CORE OVERHEATING IN AN AC-HEATED POLYSILICON ROD: THE SKIN-EFFECT LIMIT, AND A SKIN DEPTH TAKEN FROM THE COLD ROD

1. Setup and conventions

Model: a long polysilicon feedstock rod, heated by an axial alternating current and cooled at its lateral surface.

Symbols
R: rod radius.
q: heat flux leaving the lateral surface, W/m².
k: thermal conductivity.
ρ: electrical resistivity.
f: frequency; ω = 2πf.
δ: skin depth, defined by δ = √(2ρ/(ωμ₀)) = √(ρ/(πfμ₀)).
ΔT = T(0) − T(R): core excess, with T the time-averaged temperature.
ΔT₀: core excess for uniform heating.

Premises
– Steady state, axial symmetry, no axial heat flow.
– k and ρ do not vary with radius.
– Permeability μ₀; displacement current left out.
– Fields and currents are rms values with time factor exp(iωt).

Data of the exercise, with the rod at its working temperature
Radius R = 60 mm.
Current I = 1200 A at f = 50 Hz.
Wattmeter reading per length of rod P′ = 38 kW/m.

Assumed model parameters
Thermal conductivity k = 25 W/(m K).
Resistivity of the cold rod ρ_c = 1 Ω m.

All the heat leaves through the lateral surface, so q = P′/(2πR) = 101 kW/m².

Questions
(a) What is the skin depth at 50 Hz?
(b) By how much does the skin effect lower the core excess at 50 Hz?
(c) What is the core excess at 2 MHz, with q and the hot resistivity unchanged?

2. WRONG ATTEMPT: the answers in this section are wrong

W1. Uniform heating. The heat source density is 2q/R, and the core excess is
ΔT₀ = qR/(2k) = 121 K.

W2. Skin depth at 50 Hz, with the resistivity of the rod:
δ = √(ρ_c/(πfμ₀)) = 71.2 m.

W3. This δ exceeds R, so the form for small R/δ applies (derived in step M5):
ΔT₀ − ΔT = ΔT₀ (R/δ)⁴/36 = 1.70 × 10⁻¹² K.

W4. At 2 MHz the same resistivity gives δ = 0.356 m. This still exceeds R, so the rod is heated almost uniformly there too, and ΔT = 121 K.

Wrong answers: (a) 71.2 m; (b) 1.70 × 10⁻¹² K; (c) 121 K.

3. The symptom

Test the resistivity in W2 against the wattmeter.

For a given total current I through the area πR², the Cauchy–Schwarz inequality gives
∫|J|² dA ≥ I²/(πR²),
with equality for a uniform current density J. Hence the power per length satisfies
P′ ≥ ρI²/(πR²).

Put in ρ_c: the rod would have to take at least 127 MW/m. The wattmeter shows 38 kW/m. The demand is too high by a factor of 3350.

No current distribution removes this contradiction, since any departure from uniformity raises the required power further. The resistivity itself is wrong.

4. The faulty line

The faulty line is W2. It puts the cold resistivity ρ_c into δ.

The ρ in the skin depth comes from Ohm's law, J = E/ρ, at the place and time at which the current flows. The rod then has its working temperature. The resistivity needed is therefore the hot one, ρ_h.

W1 contains no resistivity and stands. W3 and W4 use valid forms but inherit the wrong δ.

5. Mended derivation

M1. Hot resistivity from the readings

Take the current as uniform at 50 Hz; step M8 checks this. Then P′ = ρ_h I²/(πR²), so
ρ_h = πR²P′/I² = 2.98 × 10⁻⁴ Ω m.

The mended skin depth at 50 Hz is
δ = √(ρ_h/(πfμ₀)) = 1.23 m,
and R/δ = 0.0488.

M2. Field in the rod

Faraday's law for an axial field E(r) and an azimuthal magnetic field H(r):
dE/dr = iωμ₀H.

Ampère's law with J = E/ρ:
(1/r) d(rH)/dr = E/ρ.

Eliminate H:
(1/r) d(r dE/dr)/dr = (iωμ₀/ρ)E = (2i/δ²)E.

The solution that is finite on the axis is
E(r) = E(0) I₀((1+i)r/δ),
where I₀ is the modified Bessel function of order zero. The check on the coefficient is (1+i)² = 2i.

The time-averaged heat source density is
Q(r) = |E(r)|²/ρ.

M3. Core excess for any radial heat source

In steady state the heat produced inside radius r crosses the cylinder of radius r:
−k r dT/dr = ∫₀^r Q(s) s ds.

Divide by kr, integrate from 0 to R and exchange the order of integration:
ΔT = (1/k) ∫₀^R Q(s) s ln(R/s) ds.

At the surface the same balance reads
qR = ∫₀^R Q(s) s ds.

For uniform Q, the two integrals are QR²/4 and QR²/2. Hence ΔT₀ = qR/(2k), as in W1.

With q = P′/(2πR) this is also ΔT₀ = P′/(4πk). At fixed power per length the uniform-heating value does not depend on the radius.

Define the reduction factor F = ΔT/ΔT₀. With x = r/R, y = R/δ and g(x) = |I₀((1+i)yx)|²,
F(y) = 2 ∫₀¹ x g ln(1/x) dx / ∫₀¹ x g dx.

The flux q has cancelled. F depends on the single ratio y = R/δ.

M4. Series for F

Set v = y²x²/2. The power series of the Bessel function is
I₀((1+i)yx) = Σ (iv)^m/(m!)², m = 0, 1, 2, …

Multiply by the complex conjugate. The coefficient of v^N is
(−i)^N/(N!)² × Σ (−1)^m C(N,m)², m = 0 … N,
with C(N,m) the binomial coefficient.

The alternating sum is zero for odd N. For N = 2n it equals (−1)^n C(2n,n). Therefore
g(x) = Σ c_n (yx)^(4n), c_n = 1/(4^n (n!)² (2n)!), n = 0, 1, 2, …

The radial integrals are
∫₀¹ x^(4n+1) dx = 1/(4n+2),
∫₀¹ x^(4n+1) ln(1/x) dx = 1/(4n+2)².

Insert them:
F(y) = [Σ c_n y^(4n)/(2n+1)²] / [Σ c_n y^(4n)/(2n+1)].

All terms are positive. Each term with n ≥ 1 is smaller above than below, and the terms with n = 0 are equal. Hence 0 < F < 1 for every y > 0: within the premises, the skin effect lowers the core excess and cannot raise it above qR/(2k).

M5. Thick skin: δ much larger than R

With c₀ = 1 and c₁ = 1/8,
F = (1 + y⁴/72 + …)/(1 + y⁴/24 + …) = 1 − y⁴/36 + …

The deficit of the core excess is, to leading order,
ΔT₀ − ΔT = ΔT₀ (R/δ)⁴/36.

As R/δ → 0, ΔT → qR/(2k). This is the uniform-heating value.

M6. Thin skin: δ much smaller than R

Let z = R − r be the depth below the surface. For δ ≪ R the current flows in a surface layer that is thin compared with R, so curvature drops out at leading order.

The field amplitude falls as exp(−z/δ). The heat source density goes as the square of the field:
Q(z) = (2q/δ) exp(−2z/δ).

The prefactor follows from ∫₀^∞ Q dz = q.

The outward heat flux at depth z is the heat produced further in:
∫_z^∞ Q dz′ = q exp(−2z/δ).

Divide by k and integrate over depth:
ΔT → (q/k) ∫₀^∞ exp(−2z/δ) dz = qδ/(2k).

This is the skin-effect limit. Against uniform heating at the same q,
ΔT/ΔT₀ → δ/R.

The core excess is multiplied by δ/R.

Next order. For large |w| with positive real part, I₀(w) ≈ exp(w)(1 + 1/(8w))/√(2πw). Put w = (1+i)r/δ:
|I₀|² ∝ (1/r) exp(2r/δ) [1 + δ/(8r)].

The heat produced inside r is then proportional to
G(r) = (δ/2) exp(2r/δ) [1 + δ/(8r)].

One integration by parts gives
∫ G dr/r = (δ²/(4R)) exp(2R/δ) [1 + δ/(2R) + δ/(8R)]
for the contribution at the upper limit R. Since F = 2 ∫(G/r) dr / G(R), the terms in δ/(8R) cancel at this order:
F = (δ/R)[1 + δ/(2R) + …].

The limit is approached from above.

M7. Mended answers

(a) δ = 1.23 m at 50 Hz.

(b) The skin effect lowers the core excess by 1.90 × 10⁻⁵ K out of 121 K. The mended δ exceeds R as well, so the form of M5 is the right one.

(c) At 2 MHz, δ = 6.15 mm and R/δ = 9.76. The series of M4 gives F = 0.108 and ΔT = 13.1 K. The limit qδ/(2k) alone gives 12.4 K; with the factor 1 + δ/(2R) it gives 13.0 K.

M8. Check of the uniform current in M1

For a given total current, the power per length exceeds that of a uniform current by the ratio of the mean of |E|² to the squared modulus of the mean of E, both taken over the cross-section.

Expand to order y⁴:
mean of |E|²/|E(0)|² = 1 + y⁴/24,
mean of E/E(0) = 1 + iy²/4 − y⁴/48.

The squared modulus of the second line is 1 − y⁴/24 + y⁴/16 = 1 + y⁴/48. The ratio is therefore 1 + y⁴/48.

With y = 0.0488, the relative excess is 1.18 × 10⁻⁷. The uniform current used to obtain ρ_h is consistent with the δ that follows from it.

6. Size of the error at mains frequency

The slip enters through the ratio ρ_c/ρ_h = 3350.

Skin depth. δ goes as √ρ, so the wrong value is too large by a factor of √(ρ_c/ρ_h) = 57.9.

Skin-effect deficit. It goes as δ⁻⁴, hence as ρ⁻². The wrong value is too small by a factor of (ρ_c/ρ_h)² = 1.12 × 10⁷.

Core excess. The wrong attempt puts it too high by the difference of the two deficits, 1.90 × 10⁻⁵ K. Relative to ΔT₀ this is 1.57 × 10⁻⁷.

So at 50 Hz the slip spoils the skin depth and the deficit, while the core excess barely moves. Both resistivities give δ > R, and both lead to nearly uniform heating. Agreement in the core excess at this frequency is therefore no proof that the skin depth is right.

The thin-skin limit at this frequency

Its premise δ ≪ R is not met. If qδ/(2k) is used all the same, the mended δ returns 2480 K. This exceeds qR/(2k) by the factor δ/R = 20.5 and violates the bound F < 1 of M4.

With the cold resistivity the same misuse returns 1.43 × 10⁵ K. Correcting the resistivity does not cure the misuse of the limit; these are two separate errors. At 50 Hz the expression to use is qR/(2k), with the deficit of M5 if it is wanted.

7. The same slip at higher frequency

The table holds q, k, R and ρ_h fixed. F is summed from the series of M4. The last column repeats the calculation with ρ_c.

Frequency | δ, hot | R/δ, hot | F, hot | ΔT, hot | ΔT with the slip
50 Hz | 1230 mm | 0.0488 | 1.00 | 121 K | 121 K
100 kHz | 27.5 mm | 2.18 | 0.660 | 79.8 K | 121 K
2 MHz | 6.15 mm | 9.76 | 0.108 | 13.1 K | 121 K

At 2 MHz the hot skin depth lies below R and the cold one above it. The slip now selects the wrong regime and overstates the core excess by a factor of 9.22.

The core excess ΔT is plotted against frequency for the hot and the cold resistivity, together with the thin-skin limit for the hot rod, at fixed q = 101 kW/m², R = 60 mm and k = 25 W/(m K). Beyond the marked frequency of 21.0 kHz, where the hot skin depth equals R, the hot curve drops away from the uniform-heating value and joins the limit qδ/(2k). The curve with the slip stays almost level over the whole range, so the two agree only at low frequency.

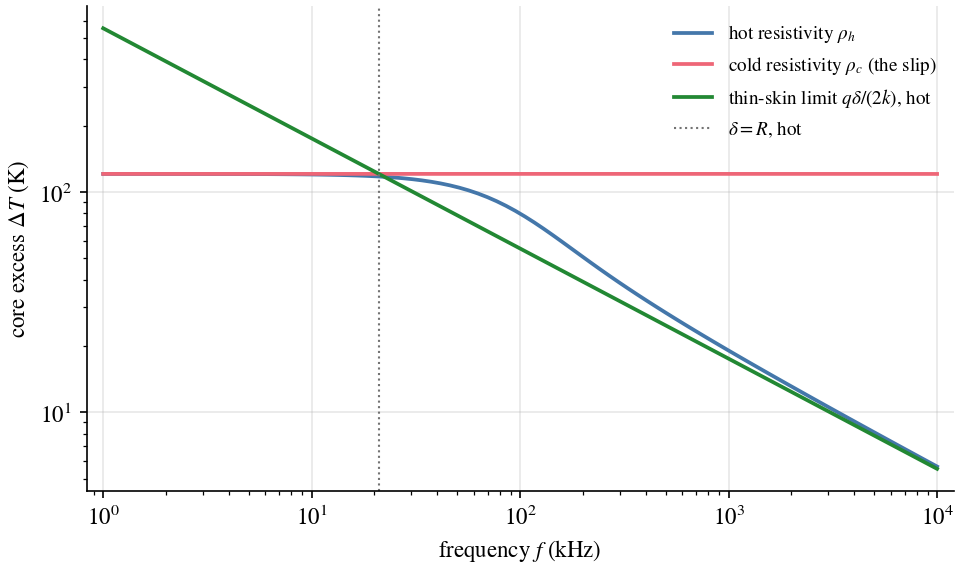

8. Exercises with solutions

E1. At which frequency does the hot skin depth equal R/10?

Solve δ² = ρ_h/(πfμ₀) for f with δ = R/10:
f = 100ρ_h/(πμ₀R²) = 2.10 MHz.
The frequency is proportional to the resistivity, so an error in ρ enters in full, not as a square root.

E2. The radius is doubled at fixed q, k, ρ_h and f. What happens to the core excess in each regime?

Thick skin: ΔT₀ = qR/(2k) doubles. The fractional deficit (R/δ)⁴/36 grows by a factor of 16, and the deficit in kelvin by a factor of 32.
Thin skin: qδ/(2k) contains no R, so the core excess stays the same at leading order.

E3. The frequency is raised fourfold at fixed q, k, R and ρ_h. What happens in each regime?

δ halves, since δ goes as f^(−1/2).
Thick skin: the deficit grows by a factor of 16, provided R/δ is still small after the change.
Thin skin: the core excess halves at leading order.

9. Summary

– Uniform heating, R/δ → 0: ΔT → qR/(2k).
– Skin-effect limit, δ/R → 0: ΔT → qδ/(2k), which is δ/R times the uniform value.
– Between the limits: ΔT = F(R/δ) qR/(2k), with F from the series of M4.
– The resistivity in δ is that of the rod at its working temperature. Current and power per length supply it when the current is uniform.
– Order of work: find ρ_h, compute δ, compare δ with R, then choose the expression for ΔT.